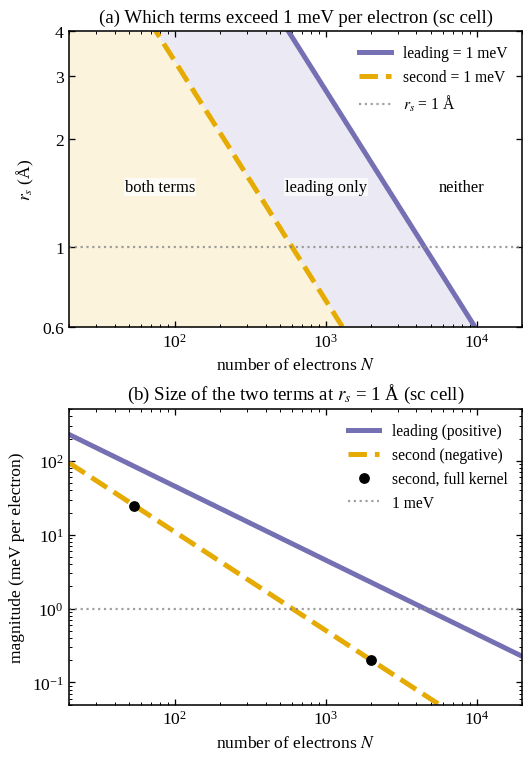

**Claim.** For a uniform electron gas in a periodic cell of fixed shape, the two leading size corrections to the kinetic energy per electron depend on density and electron number only through the product $N r_s^{3/2}$. Here $N$ is the number of electrons and $r_s$ is the radius of a sphere that holds one electron on average.

**Setting.** The gas is unpolarized and described by an optimized Slater–Jastrow wave function, treated in the random-phase approximation. The corrections, infinite system minus finite cell, concern the kinetic energy that the Jastrow factor adds to the free-electron value. In atomic units, a density fluctuation of small wave number $k$ contributes to this energy through

$$h(k)=\frac{\omega_p}{4n}-\frac{k_F}{3n}\,k+\dots,$$

where $n$ is the density, $\omega_p=\sqrt{4\pi n}$ the plasma frequency and $k_F$ the Fermi wave number. The energy per electron is the sum of $h(k)$ over the allowed wave vectors, divided by the cell volume $L^3$. We assume that $h(k)$ keeps its bulk values in the finite cell. Twist averaging, an average over the phases that the wave function gains across the cell, makes this nearly true.

**Proof.** The sum in a finite cell has no $\mathbf k=0$ term. Restoring it adds $h(0)/L^3$. Since $nL^3=N$ and $\omega_p=\sqrt3\,r_s^{-3/2}$,

$$\Delta_1=\frac{\omega_p}{4N}=\frac{\sqrt3}{4}\,\frac{1}{N r_s^{3/2}} .$$

The term linear in $k$ is a cusp at the origin of $\mathbf k$-space. Its Fourier transform has a tail $\propto 1/R^4$, and summing this tail over the periodic images of the cell gives a correction proportional to $(k_F/n)/L^4$. Now insert $k_F\propto r_s^{-1}$, $n\propto r_s^{-3}$ and $L\propto N^{1/3}r_s$:

$$\Delta_2\propto-\frac{r_s^{2}}{N^{4/3}r_s^{4}}=-\frac{1}{N^{4/3}r_s^{2}}=-\frac{1}{\left(N r_s^{3/2}\right)^{4/3}} .$$

Both corrections are functions of the same product. ∎

Eliminating that product gives $|\Delta_2|\propto\Delta_1^{4/3}$. Once the leading correction is known, the second follows, whatever the density. For the simple cubic (sc) cell the prefactor of $|\Delta_2|$ is 0.665 hartree, with $r_s$ in bohr.

**Test 1: the boundaries in panel (a).** Each boundary is a line of constant correction, so it must obey $N\propto r_s^{-3/2}$. Follow the solid line from the top edge, $r_s=4$ Å, to the bottom edge, $0.6$ Å. It runs from $N\approx570$ to $N\approx9{,}800$, a factor of about 17. The law requires $(4/0.6)^{3/2}=17.2$.

The dashed line must show the same factor, so the two boundaries are parallel, and the "leading only" band spans the same ratio of electron numbers at every density. The solid line is therefore a contour of the second correction too. To find the value it carries, go to panel (b), start where the solid line meets the dotted one, and drop vertically to the dashed line.

**Test 2: the exponent in panel (b).** The lines are drawn from the formulas above, but the black points are not. For each point, the finite-cell sum was subtracted from the bulk integral, using the complete $h(k)$ instead of its small-$k$ expansion. This gives the total correction; subtracting $\Delta_1$ leaves a negative remainder, whose magnitude is plotted. From the left point to the right one, $N$ grows from 54 to 2000, while this magnitude falls from about 25 to about 0.20 meV. It falls as $N$ to a negative power, whose size is

$$\frac{\ln(25/0.20)}{\ln(2000/54)}=\frac{4.83}{3.61}=1.34,$$

close to $4/3$. Both points belong to $r_s=1$ Å, so they test the power of $N$, not that of $r_s$.

**Use: one panel for all densities.** Panel (b) is drawn for a single density, but the claim extends it to the others. A cell with $N$ electrons at any $r_s$ has the same two corrections as a cell at 1 Å with

$$N_1=N\left(\frac{r_s}{1\ \text{Å}}\right)^{3/2}$$

electrons.

Take a uniform gas at the valence-electron density of sodium, $r_s=3.93$ bohr $=2.08$ Å, with 200 electrons in an sc cell. Then $N_1=200\times3.0=600$. Above 600 in panel (b), the dashed line has just reached the dotted one, so the second correction is 1 meV; the solid line at the same place gives the leading correction. Panel (a) confirms the first reading: at $r_s\approx2.1$ Å, the dashed boundary stands at $N\approx200$.

Suppose you apply only the leading correction and want the neglected second one to be no more than 0.1 meV. Find 0.1 meV on the dashed line of panel (b), read $N_1$, and divide by 3.0. Your result should agree with the scaling law, which asks for $10^{3/4}=5.6$ times as many electrons as before, or about 1,100.

Three conditions apply to such estimates. The calculation must be twist-averaged: at a single twist, the density fluctuations in a small cell can differ markedly from those in the bulk, and the second correction changes with them. The free-electron part of the kinetic energy and the potential energy have size errors of their own, which need separate corrections. And the cusp comes from a Fermi sphere, so the second correction must not be carried over to an insulator.